# Causality bound on the static dielectric function

For a uniform electron gas in its ground state, the static dielectric function obeys $1/\varepsilon(q,0)<1$ at every nonzero wave number $q$. This is the Dolgov–Kirzhnits–Maksimov bound. It allows two branches, $\varepsilon(q,0)>1$ and $\varepsilon(q,0)<0$, which meet where $1/\varepsilon$ passes through zero. This page derives the bound, shows that the random phase approximation (RPA) lies on the first branch, and shows that a negative compressibility puts long waves on the second.

## Conventions and premises

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, energies are in hartree, and the electron has charge $-1$. The Fourier transform of the Coulomb interaction is

$$v(q)=\frac{4\pi}{q^2}>0 .$$

Fields vary as $e^{i\mathbf q\cdot\mathbf r-izt}$ plus the complex conjugate, with $\mathbf q\neq0$ and $\operatorname{Im}z>0$, so that they vanish in the remote past. A real frequency $\omega$ means $z=\omega+i0$. The static value is the limit $z\to0$ along the imaginary axis at fixed $q$.

The bound rests on four premises.

- **P1, system.** There are $N$ electrons in a periodic box of volume $\Omega$, with density $n=N/\Omega$. They are nonrelativistic, interact through the instantaneous Coulomb force and move in a rigid, uniform, neutralising background (jellium). The Hamiltonian $H$ is invariant under translations and inversion.
- **P2, state.** Before the perturbation the system is in its ground state $|0\rangle$, which is nondegenerate. Every other eigenstate $|m\rangle$ therefore has an excitation energy $\omega_m=E_m-E_0>0$.
- **P3, causal linear response.** The external charge is prescribed and is treated to first order. The density at time $t$ depends on the external charge at earlier times and not at later ones.
- **P4, large system.** As $N$ and $\Omega$ grow at fixed $n$, the gas stays uniform, isotropic and spin-unpolarised. Sums over excited states pass to integrals over a spectral density, and the static response at each $q\neq0$ stays finite.

A fifth premise, used for the link to the compressibility, is stated in Step 9.

## Step 1. The inverse dielectric function is the response to external charge

An external charge wave of amplitude $\rho_{\rm ext}$ gives an electron the potential energy $U=-v\rho_{\rm ext}$. The density response function $\chi$ is defined by the amplitude of the induced electron density,

$$\delta n=\chi(q,z)\,U .$$

The induced density creates the additional potential energy $v\,\delta n$, so the total electrostatic potential energy is $U_{\rm tot}=U+v\,\delta n$. The longitudinal dielectric function is defined by $U_{\rm tot}=U/\varepsilon$, which gives

$$\frac{1}{\varepsilon(q,z)}=1+v(q)\,\chi(q,z). \tag{1}$$

The prescribed quantity in P3 is $U$, whereas $U_{\rm tot}$ contains the reaction of the electrons. Causality is therefore a condition on $\chi$, and through (1) on $1/\varepsilon$.

The induced charge density is $\rho_{\rm ind}=-\delta n=v\chi\rho_{\rm ext}$, so that

$$\frac{\rho_{\rm ind}}{\rho_{\rm ext}}=\frac1\varepsilon-1. \tag{2}$$

## Step 2. Spectral form of the response

Define the density operator $\hat n_{\mathbf q}=\sum_j e^{-i\mathbf q\cdot\mathbf r_j}$, where $j$ runs over the electrons. The perturbation is $Ue^{-izt}\hat n_{\mathbf q}^\dagger$ plus its Hermitian conjugate, and the induced amplitude is $\delta n\,e^{-izt}=\langle\hat n_{\mathbf q}\rangle/\Omega$. By momentum conservation the conjugate term does not contribute to $\langle\hat n_{\mathbf q}\rangle$ at first order. First-order perturbation theory under P3 gives the Kubo formula,

$$\chi(q,t)=-\frac{i}{\Omega}\,\theta(t)\,\langle0|[\hat n_{\mathbf q}(t),\hat n_{\mathbf q}^\dagger]|0\rangle ,$$

in which the step function $\theta(t)$ expresses causality.

Insert a complete set of eigenstates between the two operators and define the weights

$$w_m=\frac1\Omega\,\bigl|\langle m|\hat n_{\mathbf q}^\dagger|0\rangle\bigr|^2\ge0 .$$

The ground state has zero weight, because $\hat n_{\mathbf q}^\dagger$ changes the total momentum by $\mathbf q$. After division by $\Omega$, the first term of the commutator is $\sum_m w_me^{-i\omega_mt}$. The second term has $e^{+i\omega_mt}$ and the matrix elements of $\hat n_{\mathbf q}$ in place of those of $\hat n_{\mathbf q}^\dagger$.

Inversion exchanges these two operators, commutes with $H$ and maps the nondegenerate ground state onto itself up to a sign. The two terms therefore carry the same total weight on each energy level, and

$$\chi(q,t)=-2\,\theta(t)\sum_m w_m\sin\omega_mt .$$

For $\operatorname{Im}z>0$ we have $\int_0^\infty e^{izt}\sin\omega_mt\,dt=\omega_m/(\omega_m^2-z^2)$. The transform of the response is thus

$$\chi(q,z)=\sum_m\frac{2w_m\omega_m}{z^2-\omega_m^2}=\sum_m w_m\left(\frac1{z-\omega_m}-\frac1{z+\omega_m}\right). \tag{3}$$

All its singularities lie on the real axis, so $\chi$ and $1/\varepsilon$ are analytic in the upper half plane.

## Step 3. Sign of the loss function and the dispersion relation

Set $z=\omega+i0$ in (3) and use $\operatorname{Im}(x+i0)^{-1}=-\pi\delta(x)$. By P2 every $\omega_m$ is positive, so for $\omega>0$ the second fraction has no imaginary part. The loss function $L$ is then

$$L(q,\omega)\equiv-\operatorname{Im}\frac1{\varepsilon(q,\omega)}=\pi v\sum_m w_m\,\delta(\omega-\omega_m)\ge0\qquad(\omega>0). \tag{4}$$

Equation (4) lets us write the sum in (3) as an integral over $L$. Substitution in (1) gives

$$\frac1{\varepsilon(q,z)}=1-\frac2\pi\int_0^\infty\frac{\omega\,L(q,\omega)}{\omega^2-z^2}\,d\omega . \tag{5}$$

This is the Kramers–Kronig relation for $1/\varepsilon$, and by P4 it keeps its form in the large system. Causality has supplied the integral representation, and the ground-state premise has supplied the sign of $L$.

## Step 4. The loss function has nonzero weight

The interaction depends on positions alone and commutes with $\hat n_{\mathbf q}$. For one electron and a function $f(\mathbf r)$, the kinetic energy gives

$$\bigl[-\tfrac12\nabla^2,f\bigr]=-\tfrac12(\nabla^2f)-\nabla f\cdot\nabla,\qquad \bigl[f^*,[-\tfrac12\nabla^2,f]\bigr]=|\nabla f|^2 .$$

With $f=e^{i\mathbf q\cdot\mathbf r}$, the sum over electrons is $[\hat n_{\mathbf q},[H,\hat n_{\mathbf q}^\dagger]]=Nq^2$. Inserting eigenstates as in Step 2, we find that the ground-state expectation value of the same double commutator is $2\Omega\sum_m w_m\omega_m$. Hence $\sum_m w_m\omega_m=nq^2/2$, and (4) gives the $f$-sum rule

$$\frac2\pi\int_0^\infty\omega\,L(q,\omega)\,d\omega=v\,nq^2=4\pi n\equiv\omega_p^2 . \tag{6}$$

Here $\omega_p$ is the plasma frequency. Since it is positive, $L$ cannot vanish identically at any $q$.

## Step 5. The bound

Take $z\to0$ in (5):

$$\frac1{\varepsilon(q,0)}=1-\frac2\pi\int_0^\infty\frac{L(q,\omega)}{\omega}\,d\omega . \tag{7}$$

The integrand is non-negative by (4), has nonzero weight by (6), and has a finite integral by P4. Therefore, under P1–P4 and for every $q\neq0$,

$$\boxed{\frac1{\varepsilon(q,0)}<1} \tag{8}$$

Taking the reciprocal splits (8) into three cases, which (2) translates into statements about the induced charge.

| $1/\varepsilon(q,0)$ | $\varepsilon(q,0)$ | Induced charge |
|---|---|---|
| between 0 and 1 | $\varepsilon>1$ (first branch) | opposite to the external charge and smaller in magnitude |
| 0 | infinite | cancels the external charge |
| negative | $\varepsilon<0$ (second branch) | opposite to the external charge and larger in magnitude |

The interval $0\le\varepsilon(q,0)\le1$ is excluded. If $1/\varepsilon(q,0)$ varies continuously with wave number or density, a change of branch takes place through $1/\varepsilon=0$, that is, through a pole of $\varepsilon$.

## Step 6. Analytic structure of the dielectric function on each branch

The function $\varepsilon(q,z)$ is analytic in the upper half plane except at the zeros of $1/\varepsilon$. To locate these zeros, take the imaginary part of (5):

$$\operatorname{Im}\frac1{\varepsilon(q,z)}=-\operatorname{Im}(z^2)\,\frac2\pi\int_0^\infty\frac{\omega\,L(q,\omega)}{|\omega^2-z^2|^2}\,d\omega .$$

The integral is positive, and $\operatorname{Im}(z^2)=2\operatorname{Re}z\operatorname{Im}z$. Any zero in the upper half plane must therefore lie on the imaginary axis, $z=i\xi$ with $\xi>0$. There

$$\frac1{\varepsilon(q,i\xi)}=1-\frac2\pi\int_0^\infty\frac{\omega\,L(q,\omega)}{\omega^2+\xi^2}\,d\omega .$$

This function has a positive derivative with respect to $\xi$. It starts at $1/\varepsilon(q,0)$ and tends to 1, because by (6) the subtracted term is at most $\omega_p^2/\xi^2$.

On the first branch the function starts above zero and has no zero, so $\varepsilon$ is analytic in the upper half plane. On the second branch it crosses zero once, so $\varepsilon$ has one simple pole on the positive imaginary axis. On that branch $\varepsilon$ lacks the analyticity that a Kramers–Kronig relation for $\varepsilon$ itself requires, while the causal response $1/\varepsilon$ still satisfies (5).

## Step 7. The RPA lies on the first branch

The RPA is defined by letting the electrons respond to the total electrostatic potential with the response function $\chi_0$ of the free gas: $\delta n=\chi_0(U+v\,\delta n)$. Solving for $\delta n$ sums the chain of ring diagrams, and with (1) it gives

$$\chi_{\rm RPA}=\frac{\chi_0}{1-v\chi_0},\qquad \varepsilon_{\rm RPA}=1-v\chi_0 . \tag{9}$$

The free ground state is a Fermi sphere of radius $k_F=(3\pi^2n)^{1/3}$, with occupation numbers $f_{\mathbf k}$. The operator $\hat n_{\mathbf q}^\dagger$ moves one electron from an occupied state $\mathbf k$ to an empty state $\mathbf k+\mathbf q$, at an energy cost $\mathbf k\cdot\mathbf q+q^2/2$. With two spin directions, (3) at $z=0$ becomes

$$\chi_0(q,0)=-4\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})}{\mathbf k\cdot\mathbf q+q^2/2}.$$

The part containing $f_{\mathbf k}f_{\mathbf k+\mathbf q}$ changes sign under $\mathbf k\to-\mathbf k-\mathbf q$, so its principal value is zero. In the remaining part, integration over angles and then over $k$ gives

$$\chi_0(q,0)=-\frac1{\pi^2q}\int_0^{k_F}k\,\ln\left|\frac{2k+q}{2k-q}\right|dk=-N_0F(y),$$

where $N_0=k_F/\pi^2$ is the density of states at the Fermi level, $y=q/2k_F$, and

$$F(y)=\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right| \tag{10}$$

is the Lindhard function. Expanding the logarithm on either side of $y=1$ gives

$$F=1-\sum_{l=1}^\infty\frac{y^{2l}}{4l^2-1}\quad(y\le1),\qquad F=\sum_{l=1}^\infty\frac{y^{-2l}}{4l^2-1}\quad(y\ge1). \tag{11}$$

These series show that $F$ is positive and falls strictly from 1 at $y=0$, through $1/2$ at $y=1$, towards 0.

Define the Thomas–Fermi wave number by $q_{TF}^2=4\pi N_0$, and put $\lambda=q_{TF}^2/4k_F^2=1/(\pi k_F)$. Then

$$Q(q)\equiv-v\chi_0(q,0)=\frac{\lambda F(y)}{y^2}>0,\qquad \varepsilon_{\rm RPA}(q,0)=1+Q>1. \tag{12}$$

The RPA thus lies on the first branch at every density and every wave number.

## Step 8. A local-field factor opens the second branch

From here on all response functions are static. The local-field factor $G(q)$ is defined by writing the response of the interacting gas as

$$\delta n=\chi_0\,[\,U+v(1-G)\,\delta n\,],\qquad\text{that is,}\qquad \frac1\chi=\frac1{\chi_0}-v(1-G). \tag{13}$$

This definition involves no approximation, since both $\chi$ and $\chi_0$ are finite and nonzero. The RPA is the choice $G=0$. Inserting (13) in (1) gives

$$\frac1\varepsilon=1-\frac{Q}{1+Q-GQ}=\frac{1-GQ}{1+Q-GQ}, \tag{14}$$

and the reciprocal is

$$\varepsilon=1+\frac{Q}{1-GQ}=1-\frac{v\chi_0}{1+Gv\chi_0}. \tag{15}$$

Since $Q>0$, the first form of (14) shows that the bound (8) is equivalent to $GQ<1+Q$. When this holds, the denominator in (14) is positive and $\varepsilon$ has the sign of $1-GQ$. The product $GQ$ therefore decides the branch:

- For $GQ<1$ the gas is on the first branch.
- For $1<GQ<1+Q$ it is on the second branch.
- For $GQ>1+Q$, equation (15) gives $0<\varepsilon<1$, so such a $G$ is incompatible with P1–P4.

## Step 9. The compressibility fixes the branch at small wave number

Apply a static potential energy $U\cos(\mathbf q\cdot\mathbf r)$ and consider states with the density modulation $\delta n\cos(\mathbf q\cdot\mathbf r)$. The spatial average of $\cos^2$ is $1/2$. The coupling to $U$ therefore contributes $U\delta n/2$ to the energy per volume, and the Hartree energy contributes $v\,\delta n^2/4$.

Write the remaining kinetic, exchange and correlation cost of the lowest state with this modulation as $A(q)\,\delta n^2/4$, which defines $A$. To second order,

$$\frac{\Delta E}{\Omega}=\frac14\,(v+A)\,\delta n^2+\frac12\,U\,\delta n .$$

By the variational principle the actual amplitude minimises this energy, so $\delta n=-U/(v+A)$. With (1),

$$\chi=-\frac1{v+A},\qquad \varepsilon=1+\frac vA . \tag{16}$$

The bound (8) is thus equivalent to $v+A>0$, which says that a weak density wave costs energy. This condition allows $A$ to be negative, and $-v<A<0$ is the second branch.

Let $e(n)$ be the energy per electron of the uniform neutral gas, with the background density kept equal to $n$. The pressure is $p=n^2\,de/dn$, and the compressibility $\kappa$ is defined by

$$\frac1\kappa=n\frac{dp}{dn}=n^2\,\frac{d^2(ne)}{dn^2}.$$

- **P5, locality at long wavelength.** As $q\to0$, the non-Hartree energy of a weak density wave tends to the value obtained by giving each point the energy density $ne(n)$ of the uniform gas at the local density.

Expand $ne(n)$ to second order in the modulation. The linear term averages to zero, and the quadratic term averages to $\tfrac14\,\delta n^2\,d^2(ne)/dn^2$. Comparison with the definition of $A$ gives the compressibility sum rule,

$$\lim_{q\to0}A(q)=\frac1{n^2\kappa}=\frac K{N_0},\qquad K\equiv\frac{\kappa_0}{\kappa}. \tag{17}$$

Here $\kappa_0=N_0/n^2$ is the compressibility of the free gas, whose energy per electron is $3k_F^2/10$.

Equations (13) and (16) together give $G=1/Q-A/v$. As $q\to0$ we have $F\to1$, and (12), (16) and (17) then yield

$$\lim_{q\to0}\frac{G(q)}{q^2}=\frac{1-K}{q_{TF}^2},\qquad \lim_{q\to0}q^2\varepsilon(q,0)=4\pi n^2\kappa=\frac{q_{TF}^2}{K}, \tag{18}$$

where the second limit requires $K\neq0$.

Under P1–P5, **a negative compressibility therefore makes $\varepsilon(q,0)$ negative at sufficiently small $q$**, and a positive one puts long waves on the first branch. A negative $\kappa$ does not conflict with the bound at small $q$. The background is rigid, so a density wave carries net charge, and its Coulomb cost $v$ grows without limit while $A$ stays finite.

## Numerical illustration: dilute jellium near the sign change

### Model energy and compressibility

The density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$. Then $k_F=1/(\alpha r_s)$ with $\alpha=(4/9\pi)^{1/3}$, and $\lambda=\alpha r_s/\pi$. We treat a model of a low-density metal with the assumed value $r_s$ = 5.6, and we take P1–P5 to hold for it. This corresponds to $n$ = 9.17 × 10²¹ cm⁻³, $k_F$ = 6.48 nm⁻¹ and $\lambda$ = 0.9288.

For the energy per electron we take the kinetic and exchange energies of the Fermi sphere and add a correlation term of the Wigner form:

$$e(r_s)=\frac{3}{10\,\alpha^2r_s^2}-\frac{3}{4\pi\alpha r_s}-\frac{a}{r_s+b}.$$

The parameters $a$ = 0.44 hartree and $b$ = 7.8 are assumed, and all the numbers below belong to this model.

Since $n\,d/dn=-(r_s/3)\,d/dr_s$, we have $d^2(ne)/dn^2=(r_s/9n)(r_se''-2e')$, where primes denote derivatives with respect to $r_s$. Multiplying by $N_0=3n\alpha^2r_s^2$ gives

$$K=\frac{\alpha^2r_s^3}{3}\,(r_se''-2e')=1-\frac{\alpha r_s}{\pi}-\frac{2a\alpha^2}{3}\,\frac{r_s^3\,(2r_s+b)}{(r_s+b)^3}. \tag{19}$$

Both subtracted terms increase with $r_s$ from zero without limit, so $K$ has a single zero. Solving (19) places it at $r_s$ = 5.41, where $\kappa$ diverges and changes sign.

At $r_s$ = 5.6 the kinetic and exchange terms together give 0.0712, and the correlation term adds -0.1104. The result is $K$ = -0.0393. The compressibility is negative, and at this density it is the correlation term that makes it so.

### Model local-field factor

We assume the form

$$G(y)=\frac{(1-K)\,y^2}{\lambda+(1-K)\,y^2}, \tag{20}$$

which has the small-$q$ limit required by (18). Because $K<1$, it satisfies $0<G<1$. Hence $GQ<Q<1+Q$, and the model obeys the bound at every wave number. With (12),

$$GQ=\frac{(1-K)\,\lambda F(y)}{\lambda+(1-K)\,y^2}.$$

The numerator falls and the denominator rises with $y$, so $GQ$ decreases strictly from $1-K$ towards zero. For $K>0$ the model is on the first branch at all $q$. For $K<0$ the product crosses 1 at a single point $y_0$, and $\varepsilon$ is negative for $0<y<y_0$.

Keeping $F\simeq1-y^2/3$ from (11) in the condition $GQ=1$ gives

$$y_0^2\simeq\frac{-K\lambda}{(1-K)(1+\lambda/3)}, \tag{21}$$

so the interval of negative $\varepsilon$ shrinks to zero as $K$ approaches zero from below. Equation (21) gives $y_0$ = 0.1637, and the root found with the full function (10) is $y_0$ = 0.1636. The latter corresponds to the wave number $q_0=2k_Fy_0$ = 2.12 nm⁻¹ and to a wavelength of 2.97 nm.

### Results

The table follows from (10), (12), (14), (15) and (20).

| $y=q/2k_F$ | $\varepsilon_{\rm RPA}$ | $GQ$ | $1/\varepsilon$ | $\varepsilon$ |
|---|---|---|---|---|
| 0.05 | 372 | 1.0355 | −9.56 × 10⁻⁵ | −1.05 × 10⁴ |
| 0.1 | 93.6 | 1.0243 | −2.63 × 10⁻⁴ | −3800 |
| 0.15 | 42.0 | 1.0061 | −1.49 × 10⁻⁴ | −6720 |
| 0.2 | 23.9 | 0.9814 | 8.13 × 10⁻⁴ | 1230 |
| 0.5 | 4.39 | 0.7406 | 0.0711 | 14.1 |
| 0.9 | 1.75 | 0.3573 | 0.461 | 2.17 |

The RPA value exceeds 1 in every row. With the local-field factor, the first three rows have $GQ>1$ and lie on the second branch. At $y$ = 0.1, for example, (2) gives an induced charge opposite to the external charge and 1.00026 times as large.

Between the third and fourth rows $1/\varepsilon$ passes continuously through zero. There $\varepsilon$ goes to $-\infty$ and returns from $+\infty$ on the first branch, without entering the excluded interval from 0 to 1.

The plot below shows $1/\varepsilon(q,0)$ from (14) and (20) at small $y$ for $r_s$ = 5.6 and for one higher and one lower density, with $a$ = 0.44 hartree and $b$ = 7.8 held fixed. For $r_s$ below 5.41, where $K>0$, the curve stays positive and the gas is on the first branch. For larger $r_s$ it dips below zero onto the second branch and crosses back at $y_0$, which is 0.1636 for $r_s$ = 5.6; the dip is deeper and wider in the more dilute gas.

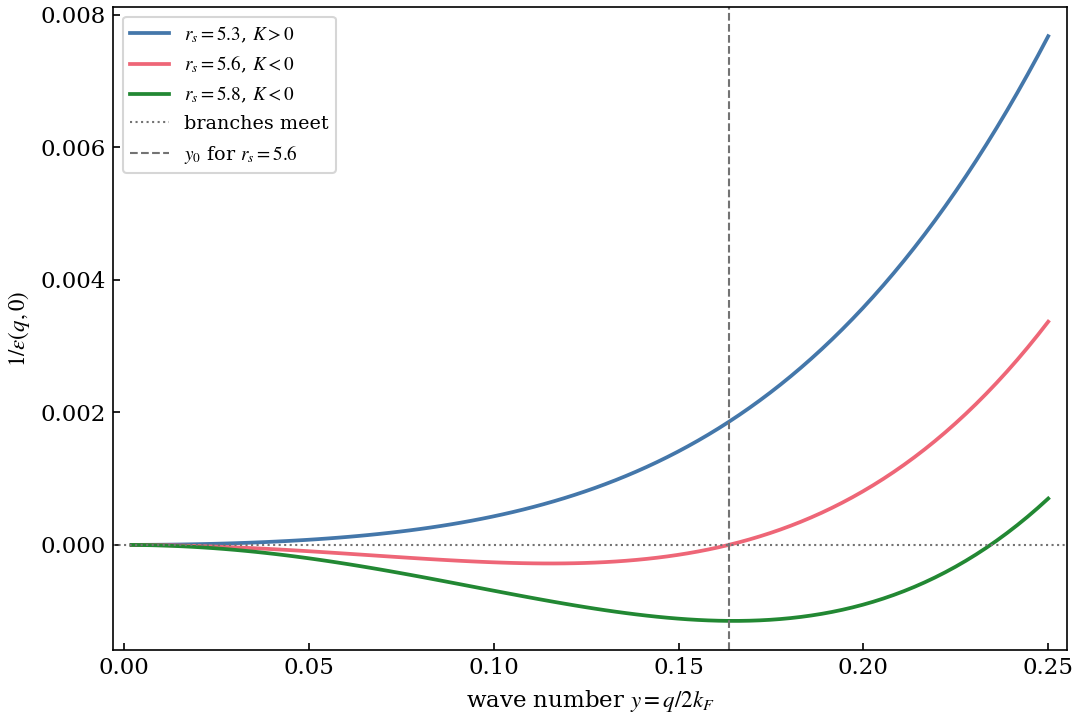

